# Flat-band shift while copper ions cross a dielectric

**Lecturer:** A copper gate lies on a SiCN/SiO₂ stack on silicon. Positive copper ions enter the stack at a fixed concentration $C_0$, drift at constant velocity $v$, and stop at the silicon. The flat-band voltage then shifts by

$$
\Delta V_{FB}(t)=
\begin{cases}
-\dfrac{qC_0v^2t^2}{2\varepsilon}, & 0\le t\le L/v,\\
-\dfrac{qC_0L}{\varepsilon}\left(vt-\dfrac L2\right), & t\ge L/v .
\end{cases}
$$

Here $q$ is the elementary charge, $L$ the thickness of the stack and $\varepsilon$ its permittivity, with the vacuum permittivity included. The magnitude grows first as the square of time, then linearly.

**Student:** Before I accept two growth laws, I want the premises. What exactly is fixed?

**Lecturer:** There are six premises.

1. The problem is one-dimensional. The coordinate $x$ runs from the gate at $x=0$ to the silicon at $x=L$.
2. The stack is one effective layer with uniform $\varepsilon$.
3. Each ion carries charge $+q$. The layer holds no mobile ions before the bias is applied at $t=0$.
4. From $t=0$ on, the concentration just inside the layer at the gate is $C_0$.
5. Every ion moves at the same constant $v>0$ until it reaches $x=L$. Diffusion and the change of the field by the ions are left out.
6. The interface at $x=L$ is blocking: ions that arrive stay there, on the dielectric side, as a sheet.

For the measurement I add that the ions keep their positions while the gate voltage is swept to find flat band, and that all other charges in the structure stay as they were.

## Where the ions are

**Student:** Then show me the concentration profile. Why should it be flat behind the front?

**Lecturer:** Follow the ions by their time of injection $t'$. The flux entering at the gate is $C_0v$, so between $t'$ and $t'+dt'$ a number $C_0v\,dt'$ enters per unit area. At a later time $t$ these ions are at $x=v(t-t')$, if they have not yet reached the interface. They fill a slice of thickness $v\,dt'$. Number per area divided by thickness gives the concentration

$$
\frac{C_0v\,dt'}{v\,dt'}=C_0 .
$$

This holds for every slice, so the profile is flat behind the front. The front consists of the ions injected at $t'=0$ and stands at $x=vt$. Hence for $t\le L/v$

$$
C(x,t)=
\begin{cases}
C_0, & 0<x<vt,\\
0, & vt<x<L .
\end{cases}
$$

**Student:** And once the front has hit the silicon?

**Lecturer:** The layer is then filled with concentration $C_0$ from end to end, and ions reach the interface at the rate $C_0v$ per unit area. The sheet starts from zero at $t=L/v$, so its density is

$$
N_s(t)=C_0v\left(t-\frac Lv\right)=C_0(vt-L),\qquad t\ge L/v .
$$

The count closes. The layer holds $C_0L$ ions per area and the sheet $C_0(vt-L)$, together $C_0vt$, which is the number injected.

## What a charge does to the flat-band voltage

**Student:** My instinct is to divide the total ion charge by the capacitance per area, $\varepsilon/L$. Why is that not the shift?

**Lecturer:** Because the position of each charge enters. Take the field $E$ as positive when it points from the gate to the silicon. Flat band means that the silicon has no field and no band bending. Gauss's law in the layer reads

$$
\frac{d(\varepsilon E)}{dx}=\rho(x),
$$

where $\rho$ is the charge density, with the sheet at $x=L$ included. Integrate from $x$ to a point just inside the silicon, where the field vanishes:

$$
\varepsilon E(x)=-\int_x^{L}\rho(x')\,dx' .
$$

The upper limit is understood to include the sheet. The potential of the gate side minus that of the silicon side is the integral of $E$ across the layer:

$$
\int_0^L E\,dx=-\frac1\varepsilon\int_0^L dx\int_x^L\rho(x')\,dx' .
$$

Now exchange the order of integration. For a given $x'$, the variable $x$ runs from $0$ to $x'$, which contributes a factor $x'$. Thus

$$
\int_0^L E\,dx=-\frac1\varepsilon\int_0^L x'\rho(x')\,dx' .
$$

At flat band the gate voltage is this drop plus the work-function difference between gate and silicon, divided by $q$. The latter does not change during injection, and neither does the contribution of the other charges. The shift caused by the ions is therefore

$$
\Delta V_{FB}=-\frac q\varepsilon M(t),\qquad
M(t)=\int_0^L x\,C(x,t)\,dx+L\,N_s(t).
$$

**Student:** So an ion right at the gate counts for nothing?

**Lecturer:** Its weight is $x=0$. Its field lines end on the gate over zero distance, so they produce no voltage. An ion at the silicon has the full weight $L$. Your formula of charge over capacitance assigns the weight $L$ to every ion, so it is right for the sheet and too large for every ion still inside the layer.

**Student:** Why is the sign negative when the ions are positive?

**Lecturer:** At flat band the silicon carries no charge, so the charge that balances the ions must be on the gate, and it is negative. The field then points from the ions to the gate. The gate lies at a lower potential than it would without the ions, and the flat-band voltage moves to more negative values.

## The two stages

**Lecturer:** Put the profile into $M$. For $t\le L/v$ there is no sheet, and

$$
M(t)=C_0\int_0^{vt}x\,dx=\frac{C_0v^2t^2}{2}.
$$

For $t\ge L/v$ the filled layer and the sheet both contribute:

$$
M(t)=C_0\int_0^{L}x\,dx+L\,C_0(vt-L)
=\frac{C_0L^2}{2}+C_0Lvt-C_0L^2
=C_0L\left(vt-\frac L2\right).
$$

Multiplication by $-q/\varepsilon$ gives the two stated laws.

**Student:** The flux at the gate is $C_0v$ from start to finish. A constant supply of charge ought to give a constant rate of shift. Where does the square come from?

**Lecturer:** Ask how $M$ changes in time. A newly injected ion enters at $x=0$ and adds nothing at that moment. An ion in the sheet stands still and adds nothing further. A moving ion raises $M$ at the rate $v$. So

$$
\frac{dM}{dt}=v\times(\text{moving ions per area})=v\,C_0\min(vt,L).
$$

The number of moving ions grows in proportion to time until the layer is full. From then on, as many ions stop at the interface as enter at the gate, so the number stays at $C_0L$. A rate proportional to $t$ integrates to a square, and a constant rate integrates to a line. The change of law marks the filling of the layer, while the supply stays the same.

**Student:** Is there a kink in the curve at $t=L/v$?

**Lecturer:** Neither the value nor the slope jumps. At $t_L=L/v$ both expressions give the magnitude

$$
|\Delta V_{FB}(t_L)|=\frac{qC_0L^2}{2\varepsilon},
$$

and both slopes are $qC_0vL/\varepsilon$. The second derivative does jump, from $qC_0v^2/\varepsilon$ to zero.

**Student:** On a double-logarithmic plot, though, the slope should drop from 2 to 1 at $t_L$.

**Lecturer:** It starts to fall there, without a jump. In the second stage the local exponent is

$$
\frac{d\ln|\Delta V_{FB}|}{d\ln t}=\frac{vt}{vt-L/2}.
$$

At $vt=L$ this equals 2, and it tends to 1 as $t\to\infty$. The term $-L/2$ delays the approach to 1. On linear axes the same term makes the late line, extended backwards, meet zero shift at

$$
t_0=\frac{L}{2v}.
$$

**Student:** Can I get $C_0$ and $v$ separately from such a curve?

**Lecturer:** The quadratic stage alone yields the product $C_0v^2$, and the late slope alone yields $C_0v$. The late line has both a slope $S=qC_0vL/\varepsilon$ and an intercept $t_0$. With $L$ and $\varepsilon$ known, they give

$$
v=\frac{L}{2t_0},\qquad
C_0=\frac{\varepsilon S}{qvL}=\frac{2\varepsilon S\,t_0}{qL^2}.
$$

## Does the ion charge spoil the constant velocity?

**Student:** You say the shift grows without bound. Then the ion charge must sooner or later overwhelm the applied field, and constant $v$ is inconsistent.

**Lecturer:** Test that with the charge which the model itself predicts. Suppose the voltage drop $V_d>0$ across the layer is held fixed during the bias stress. Gauss's law, integrated from the gate, gives

$$
E(x)=E(0)+\frac q\varepsilon\int_0^xC(x')\,dx' .
$$

Integrate once more over the layer and exchange the order as before:

$$
V_d=E(0)L+\frac q\varepsilon\int_0^L(L-x)\,C(x)\,dx .
$$

The weight is now $L-x$, so the sheet at $x=L$ drops out. With the drop held fixed, the sheet is balanced by charge in the adjacent silicon. At flat band the silicon has no charge to offer, and the balance must come from the gate. This is why the sheet shifts the flat-band voltage and yet leaves the stress field in the layer unchanged.

**Student:** That disposes of the sheet. The ions inside the layer remain.

**Lecturer:** Let the front stand at $s=vt\le L$. The field at the gate differs from $V_d/L$ by

$$
\delta E(0)=-\frac{qC_0}{\varepsilon L}\int_0^s(L-x)\,dx
=-\frac{qC_0s}{\varepsilon}\left(1-\frac{s}{2L}\right).
$$

Behind the front, $\delta E$ rises linearly with $x$ by a total of $qC_0s/\varepsilon$. Ahead of the front it therefore has the constant value

$$
\delta E=\frac{qC_0s^2}{2\varepsilon L}.
$$

Both magnitudes increase with $s$ up to $s=L$, where each equals $qC_0L/(2\varepsilon)$. The values in between lie between these two ends. After $t_L$ the ions in the layer no longer change, so the bound stays. Relative to the applied field,

$$
\frac{|\delta E|}{V_d/L}\le\frac{qC_0L^2}{2\varepsilon V_d}
=\frac{|\Delta V_{FB}(t_L)|}{V_d}.
$$

For ions whose velocity is proportional to the local field, the relative change of the velocity has the same bound. The condition for neglecting the ion field is then that the shift at the transit time be small compared with the drop across the layer. The later, larger shifts do not enter it.

## Does diffusion blur the front?

**Student:** The sharp front still bothers me. Ions in a warm dielectric diffuse.

**Lecturer:** Estimate the blurring for dilute ions with a field-independent mobility $\mu$, so that $v=\mu V_d/L$. For ions near thermal equilibrium at temperature $T$, the Einstein relation gives the diffusion coefficient $D=\mu k_BT/q$. Away from boundaries, ions that start together spread to a standard deviation $\sqrt{2Dt}$. Since $vL=\mu V_d$, at the transit time

$$
\frac{\sqrt{2Dt_L}}{L}=\sqrt{\frac{2D}{vL}}=\sqrt{\frac{2k_BT}{qV_d}} .
$$

The mobility cancels. A front that is sharp on the scale of $L$ requires $qV_d\gg 2k_BT$.

**Student:** At the very start the spread must win, since $\sqrt t$ exceeds $t$ for small times.

**Lecturer:** The two are equal when $\sqrt{2Dt}=vt$, that is, at

$$
t_D=\frac{2D}{v^2}=\frac{2k_BT}{qV_d}\,t_L .
$$

The quadratic law therefore belongs to the interval $t_D\ll t\le t_L$.

## Two films as one layer

**Student:** My stack has two films with two permittivities. What does your single $\varepsilon$ preserve?

**Lecturer:** Repeat the flat-band integral with a position-dependent $\varepsilon(x)$. The weight $x/\varepsilon$ of a charge becomes

$$
w(x)=\int_0^x\frac{dx'}{\varepsilon(x')} .
$$

For films of thickness $L_1$ (SiCN, at the gate) and $L_2$ (SiO₂, at the silicon), define $\varepsilon$ by

$$
\frac L\varepsilon=\frac{L_1}{\varepsilon_1}+\frac{L_2}{\varepsilon_2},\qquad L=L_1+L_2 .
$$

Then $w(L)=L/\varepsilon$. Each ion in the sheet has the same effect in both descriptions, and for the same flux $C_0v$ the late slope is the same.

**Student:** And the ions inside the films?

**Lecturer:** They are weighted differently. Keep $C_0$ and $v$ the same in both films, and let no ions collect at the inner boundary. The magnitude of the shift at $t_L$ is then

$$
qC_0\int_0^Lw\,dx
=qC_0\left(\frac{L_1^2}{2\varepsilon_1}+\frac{L_1L_2}{\varepsilon_1}+\frac{L_2^2}{2\varepsilon_2}\right),
$$

in place of $qC_0L^2/(2\varepsilon)$. After $t_L$ the layer content is fixed, so the two descriptions differ by a constant voltage.

## Numbers for a model stack

**Student:** Put numbers in, and let me see whether your conditions hold.

**Lecturer:** Take a model stack with $L_1=$ 40 nm and $L_2=$ 60 nm, at 450 K and with a drop $V_d=$ 10 V. I assume relative permittivities of 5 for the SiCN film and 4 for the SiO₂ film, an ion mobility of 10⁻¹⁴ cm²/(V s), and a source concentration $C_0=$ 2 × 10¹⁶ cm⁻³. The results belong to this model.

The effective relative permittivity is 4.35. The velocity $v=\mu V_d/L$ is 0.100 nm/s, and the transit time is 1000 s. The shift then develops as follows.

| Time (s) | Stage | Magnitude of the shift (V) |
|---|---|---|
| 500 | quadratic | 0.104 |
| 1000 | transition | 0.416 |
| 3000 | linear | 2.08 |

The late slope is 0.832 mV/s, and the late line extended backwards meets zero at 500 s. At the last time in the table the local exponent is 1.20, still above 1.

The plot below shows the magnitude of the shift against time for this stack in the one-layer description, with $V_d=$ 10 V and $C_0=$ 2 × 10¹⁶ cm⁻³ held fixed. The full result leaves the quadratic law at $t_L$ and continues along the late line without a kink. Extended backwards, that line falls below the full result and meets zero shift at $t_0$.

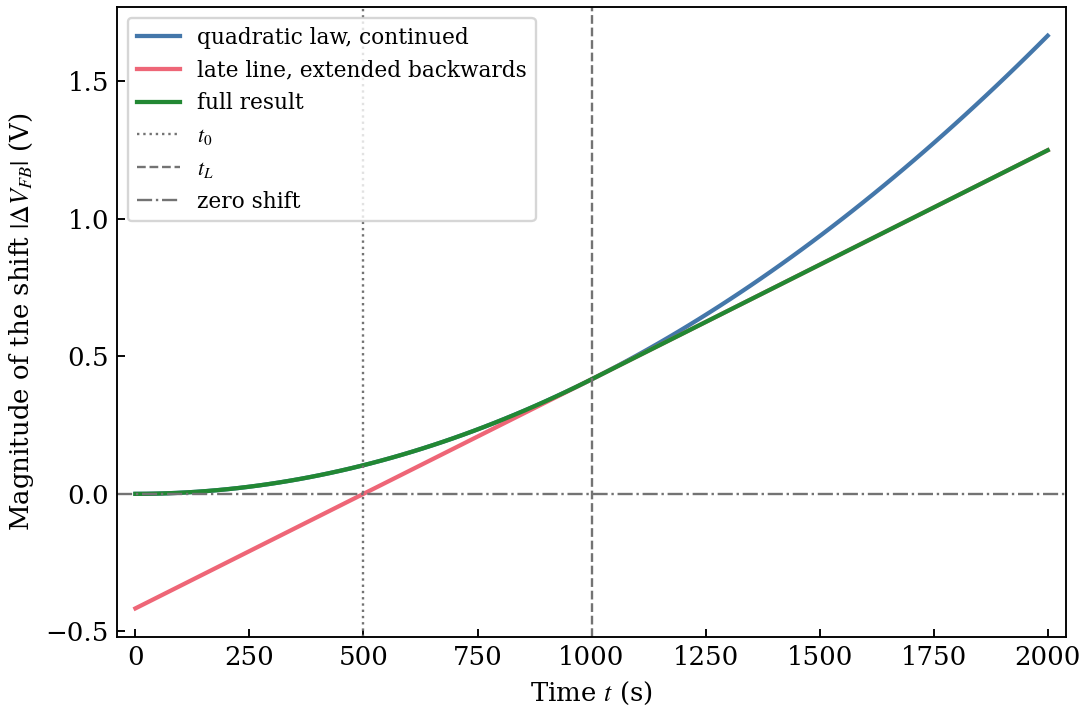

**Student:** And the conditions?

**Lecturer:** The ion field changes the applied field by at most 4.16 percent, which is below one twentieth. The spread of the front at the transit time is 8.81 percent of $L$, below one tenth, and $t_D$ is 7.76 s. With the two films weighted separately, the shift at the transit time is 0.394 V, lower than the one-layer value by 5.22 percent. From there on the two curves run parallel, 21.7 mV apart.